# Cantilever stiffness from its fluid resonance: a wrong attempt and its repair

**Beside the formula.** For the fundamental mode of a uniform slender rectangular cantilever whose high quality factor is set by the fluid, the end-load stiffness is

$$k=A\,\rho\,b^2L\,Q_f\,\Gamma_i(\omega_f)\,\omega_f^2,\tag{1}$$

with $A$ = 0.1906. Here $\rho$ is the fluid density, $b$ the width, $L$ the length, $\omega_f$ the angular resonance frequency in the fluid, and $Q_f$ the quality factor due to the fluid alone. **The attempt below is wrong:** it inserts a quality factor that includes coating and support loss.

**At "uniform and slender".** The premises are a clamped–free Euler–Bernoulli beam with $L\gg b\gg$ thickness, constant bending rigidity $B$ and mass per length $\mu$, and small amplitude. The fluid is an unbounded, incompressible, viscous continuum without slip, in two-dimensional flow around each cross-section.

**At "hydrodynamic function".** With time dependence $e^{-i\omega t}$, a deflection $w$ draws a fluid force per length

$$\mu_a\omega^2\Gamma(\omega)\,w,\qquad \mu_a=\frac{\pi}{4}\rho b^2,\qquad \Gamma=\Gamma_r+i\Gamma_i .$$

The real part raises the mass per length to $M=\mu+\mu_a\Gamma_r$. The imaginary part gives a drag per length $-\mu_a\omega\Gamma_i\,\dot w$. Across the narrow resonance peak, $M$ and the loss terms are held at their values at $\omega_f$. A quality factor means $2\pi U/\Delta W$, with $U$ the peak strain energy and $\Delta W$ the energy lost per cycle.

**At "gold-coated silicon".** The model lever has assumed dimensions $L$ = 500 µm and $b$ = 50 µm, with silicon of thickness $t$ = 5 µm and gold of thickness $h$ = 0.5 µm covering one face. The assumed densities are $\rho_s$ = 2300 kg/m³ and $\rho_g$ = 19000 kg/m³, so that $\mu=b(\rho_st+\rho_gh)$. Each layer is taken to be in uniaxial stress, with no residual stress.

The compiled elastic constants $C_{11},C_{12},C_{44}$ are 165.64, 63.94 and 79.51 GPa for silicon (Oses 2018) and 192.44, 162.98 and 42 GPa for gold (Blaschke). With the beam along silicon [110],

$$\frac1{E_s}=\frac{C_{11}}{2(C_{11}-C_{12})(C_{11}+2C_{12})}+\frac1{4C_{44}},$$

giving $E_s$ = 169 GPa. The gold is modelled by the Voigt average, $\kappa=(C_{11}+2C_{12})/3$ and $G=(C_{11}-C_{12}+3C_{44})/5$, giving $E_g=9\kappa G/(3\kappa+G)$ = 88.0 GPa. The gold is assigned an assumed loss angle $\delta$ = 0.01, and the support an assumed quality factor $Q_s$ = 5000. Both are independent of frequency and pressure, as are the elastic constants.

**At "carbon dioxide".** The gas is taken as ideal, with molecular mass 44 amu, at 300 K and with an assumed viscosity $\eta$ = 1.5 × 10⁻⁵ Pa s. As the model's hydrodynamic function we assume

$$\Gamma_r=1+\frac{2\sqrt2}{\sqrt{\mathrm{Re}}},\qquad \Gamma_i=\frac{2\sqrt2}{\sqrt{\mathrm{Re}}}+\frac{2}{\mathrm{Re}},\qquad \mathrm{Re}=\frac{\rho\omega b^2}{4\eta}.$$

The algebra below does not use this form. The numbers do, and all of them, including the resonance readings, belong to the model.

## The wrong attempt

**Line 1: stiffness from mass and frequency.** The fluid load is proportional to the local deflection, so the mode shape $\phi(x)$ is the one in vacuum. It obeys $\phi''''=(\lambda/L)^4\phi$, where $\lambda$ = 1.8751 is the first positive root of $1+\cos\lambda\cosh\lambda=0$. Resonance requires $M\omega_f^2=B\lambda^4/L^4$. A static end force $P$ deflects the tip by $PL^3/3B$, so

$$k=\frac{3B}{L^3}=\frac{3}{\lambda^4}\,LM\omega_f^2.\tag{2}$$

**Line 2: energies.** Put $w=a\phi(x)\cos\omega_ft$, with $t$ here the time, and $J=\int_0^L\phi^2dx$. Two integrations by parts give $\int_0^L(\phi'')^2dx=(\lambda/L)^4J$. The peak strain energy and the work done against the drag in one cycle are then

$$U=\tfrac12M\omega_f^2a^2J,\qquad \Delta W_f=\pi\mu_a\Gamma_i\omega_f^2a^2J.\tag{3}$$

**Line 3 (wrong): the mass from the peak.** Take the quality factor $Q$ read from the width of the resonance and set

$$Q=\frac{2\pi U}{\Delta W_f}=\frac{M}{\mu_a\Gamma_i},\qquad\text{so}\qquad M=\mu_a\Gamma_iQ.$$

**Line 4: the wrong answer.** Substitution in (2) gives

$$k_{\rm wrong}=DQ,\qquad D\equiv A\rho b^2L\,\Gamma_i\omega_f^2,\qquad A=\frac{3\pi}{4\lambda^4}.\tag{4}$$

At 100 kPa the gas density is 1.76 kg/m³, and the lever resonates at 22.19 kHz with $Q$ = 193. With $\Gamma_i$ = 1.08, the attempt reports $k_{\rm wrong}$ = 1.70 N/m, **which is wrong**.

## The symptom

**Beside the answer: change the pressure.** The stiffness $3B/L^3$ contains no property of the gas, so (4) should return the same number at every pressure. It does not:

| Pressure (kPa) | $\omega_f/2\pi$ (kHz) | $\Gamma_i$ | $Q$ | $D$ (N/m) | $k_{\rm wrong}$ (N/m) |
|---|---|---|---|---|---|
| 25 | 22.24 | 2.54 | 267.0 | 0.005218 | 1.39 |
| 100 | 22.19 | 1.08 | 192.8 | 0.008814 | 1.70 |
| 400 | 22.05 | 0.492 | 124.6 | 0.01589 | 1.98 |

From the first row to the last, the supposed stiffness rises by 42.1 %, although the beam's elastic constants and dimensions are fixed.

## The faulty line

**Beside line 3.** The width of the peak measures the total loss per cycle, whereas $\Delta W_f$ is the fluid's share. Line 3 equates the two. Since the drag coefficient is already fixed by $\rho$, $b$, $\omega_f$ and $\Gamma_i$, the extra damping is misread as a smaller mass $M$, and (2) turns that into a smaller stiffness.

**At "high Q".** A high $Q$ and a $Q$ set by the fluid are separate conditions. The modal amplitude is proportional to $(\omega_f^2-\omega^2-i\omega_f^2/Q)^{-1}$, in which the losses enter through their sum. A good fit to one peak therefore cannot tell which channel takes the energy.

## The mended derivation

**At "coating loss".** Measured from the uncoated face, the neutral axis lies at

$$z_n=\frac{E_st^2/2+E_gh\,(t+h/2)}{E_st+E_gh},$$

with $t$ again the silicon thickness. The rigidity is $B=B_s+B_g$, where

$$B_s=E_sb\left[\frac{t^3}{12}+t\left(z_n-\frac t2\right)^2\right],\qquad B_g=E_gb\left[\frac{h^3}{12}+h\left(t+\frac h2-z_n\right)^2\right].$$

Both layers share one curvature, so the gold holds the fraction $f=B_g/B$ of the strain energy. A complex modulus $E_g(1-i\delta)$ dissipates $2\pi\delta fU$ per cycle, and the support takes $2\pi U/Q_s$.

**In place of line 3.** The energies lost per cycle add:

$$\frac1Q=\frac1{Q_f}+\frac1{Q_0},\qquad Q_f=\frac{M}{\mu_a\Gamma_i},\qquad \frac1{Q_0}=f\delta+\frac1{Q_s}.\tag{5}$$

Inserting $M=\mu_a\Gamma_iQ_f$ in (2) gives $k=DQ_f$, which is (1). In terms of the total quality factor,

$$k=\frac{A\rho b^2L\,\Gamma_i\omega_f^2}{1/Q-1/Q_0}.\tag{6}$$

**At "density and thickness cancel".** The densities, thicknesses and moduli of both layers enter (2) through $M$ and $\omega_f$. The frequency is read directly, and $Q_f$ eliminates $M$. The mass and stiffness of a uniform coating thus need no correction in (1), while its loss has to be removed from $Q$.

**At "finding $Q_0$".** By (5), $Q_0$ is the quality factor in vacuum. It also follows from readings in the gas, because $Q_f=k/D$ makes $1/Q$ a straight line in $D$:

$$\frac1Q=\frac1{Q_0}+\frac Dk,\qquad k=\frac{D_{\rm high}-D_{\rm low}}{1/Q_{\rm high}-1/Q_{\rm low}}.\tag{7}$$

The subscripts denote a high and a low pressure. The outer rows of the table give $k$ = 2.49 N/m and $Q_0$ = 605, with no use of the lever's density or thickness.

## The size of the error

**Beside the result.** Dividing (4) by (6),

$$\frac{k_{\rm wrong}-k}{k}=-\frac{Q}{Q_0}=-\frac{Q_f}{Q_f+Q_0}.\tag{8}$$

The stiffness is underestimated by the fraction of the dissipation that occurs outside the fluid.

The plot below shows the stiffness from (4) and from (6) against the gas pressure, for the model lever at 300 K with $Q_0$ = 605 held fixed. The mended result stays at the static value $3B/L^3$, while $k_{\rm wrong}$ lies below it by the fraction $Q/Q_0$. The gap narrows as the pressure rises and the gas takes a larger share of the loss, but it remains open at the highest pressure shown.

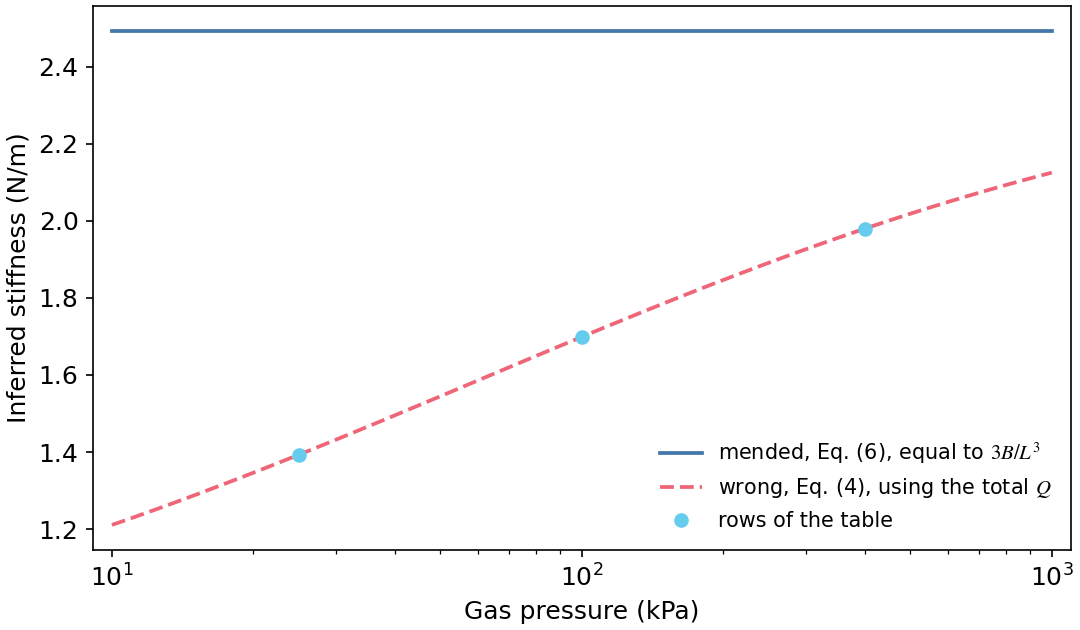

In the model $f$ = 0.145 and $Q_0$ = 605. At 100 kPa, removing this loss from $Q$ = 193 leaves $Q_f$ = 283. Equation (6) then gives $k$ = 2.49 N/m, in agreement with the static value $3B/L^3$ = 2.49 N/m.

The wrong answer, 1.70 N/m, is **31.8 % too low**. The gold accounts for 28.0 percentage points and the support for 3.9. The gas is the largest single loss channel here, so that condition does not suffice for using $Q$ in (1). The shortfall is 44.1 % at 25 kPa and 20.6 % at 400 kPa.

**At "set by the fluid".** By (8), keeping the shortfall below a fraction $\varepsilon$ requires $Q_0>Q_f(1-\varepsilon)/\varepsilon$. For a tolerance of 5 % at 100 kPa, this lever would need $Q_0$ above 5370, which is 8.9 times its value.